# Can I get bond alternation from an absorption energy?

> *I have absorption maxima for some polyenes and a Hückel plot of gap against alternation. Can I read off δ and compare it with bond lengths from diffraction?*

You can read off a number, but test it before you call it structural. A good test case is a set of model chains whose alternation is known to be exactly zero. Their bright singlet energies (black squares) come from a PPP calculation, which includes electron repulsion, with single excitations only (CIS). The lines are Hückel gaps, without repulsion, for couplings $\beta(1\pm\delta)$ and the same $|\beta| = 2.6$ eV.

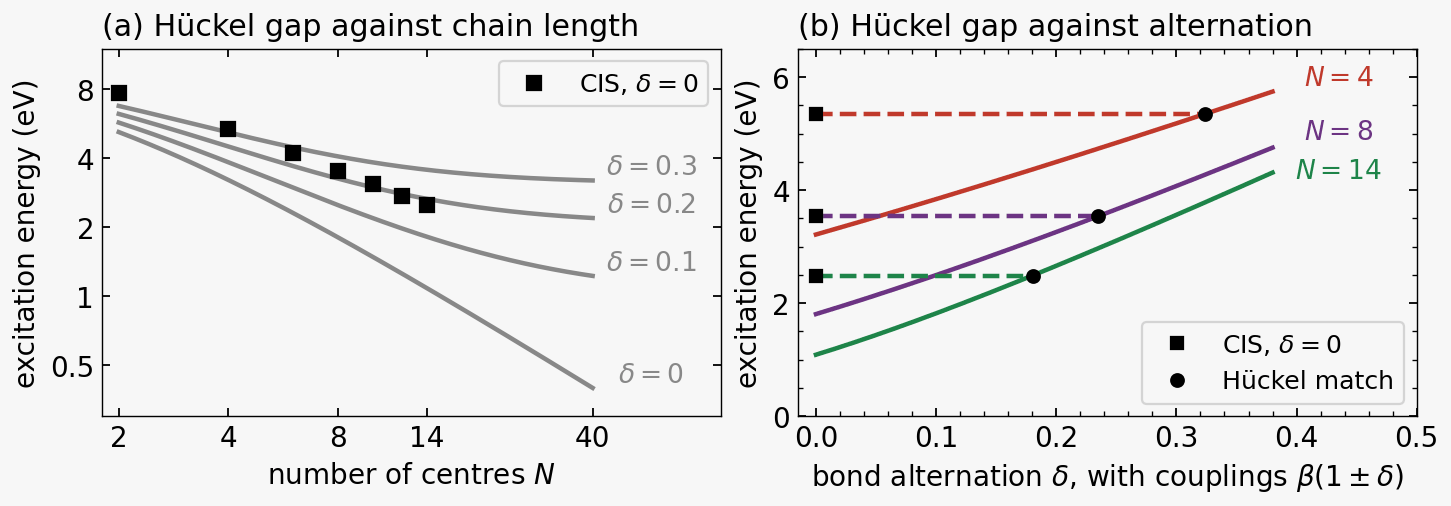

**Getting the number.** In panel (b), start at the lowest square, follow the green dashed line to the circle, and drop to the axis. For $N=14$ centres you get $\delta \approx 0.18$.

To put that on a diffraction scale, assume that the coupling decays with bond length as $e^{-r/\ell}$. The difference between long and short bonds is then

$$\Delta r = 2\ell\,\operatorname{artanh}\delta \approx 0.36\,\ell .$$

With an illustrative $\ell = 0.3$ Å, that is about 0.11 Å. It looks like a perfectly reasonable structural result, yet the chain that produced the energy has equal couplings, so on this same scale its $\Delta r$ is zero.

**Where the false alternation comes from.** Compare the green curve at $\delta=0$ with the square above it: roughly 1.1 against 2.5 eV. Repulsion supplies the whole difference, in two steps of opposite sign. Exchange widens the orbital gap by 3.19 eV, then electron–hole attraction brings the bright state down by 1.79 eV. The net 1.4 eV has nothing to do with geometry, but a Hückel inversion has only $\delta$ in which to store it.

**Making the decision.** One chain can't expose the problem, because a single adjustable $\delta$ fits a single energy exactly. Two chains can. Take the alternation at the red circle, which reproduces $N=4$, and go straight down to the green curve. That is the prediction for $N=14$ if the alternation carries over: about 3.8 eV. The CIS energy is 2.5 eV, so the transfer fails by some 1.3 eV.

Panel (a) shows the same failure along the whole series. If one fitted $\delta$ could stand in for repulsion at every length, the squares would follow one grey curve. Instead, from $N=4$ to $N=14$ they cross first the $\delta=0.3$ curve and then the $\delta=0.2$ curve. The fitted value drifts although the true alternation stays at zero throughout. The leftmost square is the most telling: at $N=2$ there is only one bond, so nothing can alternate. There, $\delta$ merely rescales the coupling, and even the top curve doesn't rescale it enough.

For your data, I'd do this:

1. Invert each absorption energy to get an optical $\delta$ for each length.
2. Convert the diffraction bond lengths to a structural $\delta$, using one fixed $\ell$ for the whole series.
3. Compare the two as functions of $N$, not just at one length.

If the optical value drifts while the structural one stays put, the inversion is absorbing something other than geometry, and repulsion is the first candidate. If both drift, the optical trend alone won't separate a real structural change from repulsion; the bond lengths have to set $\delta$, and the excitation energy should then be recalculated with repulsion at that geometry. Don't simply subtract the 1.4 eV found here: it belongs to a uniform chain, and the two contributions need not add.

Use the strong absorption band for this comparison, not the lowest singlet whatever its intensity. Singles-only CI lacks the dark $2A_g$ state, so the squares say nothing about where that state lies.

So my answer is: report the Hückel result as an *effective* alternation, and let diffraction decide how much of it is in the bonds.

Time and hardware: the calculation behind this took 0.69 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
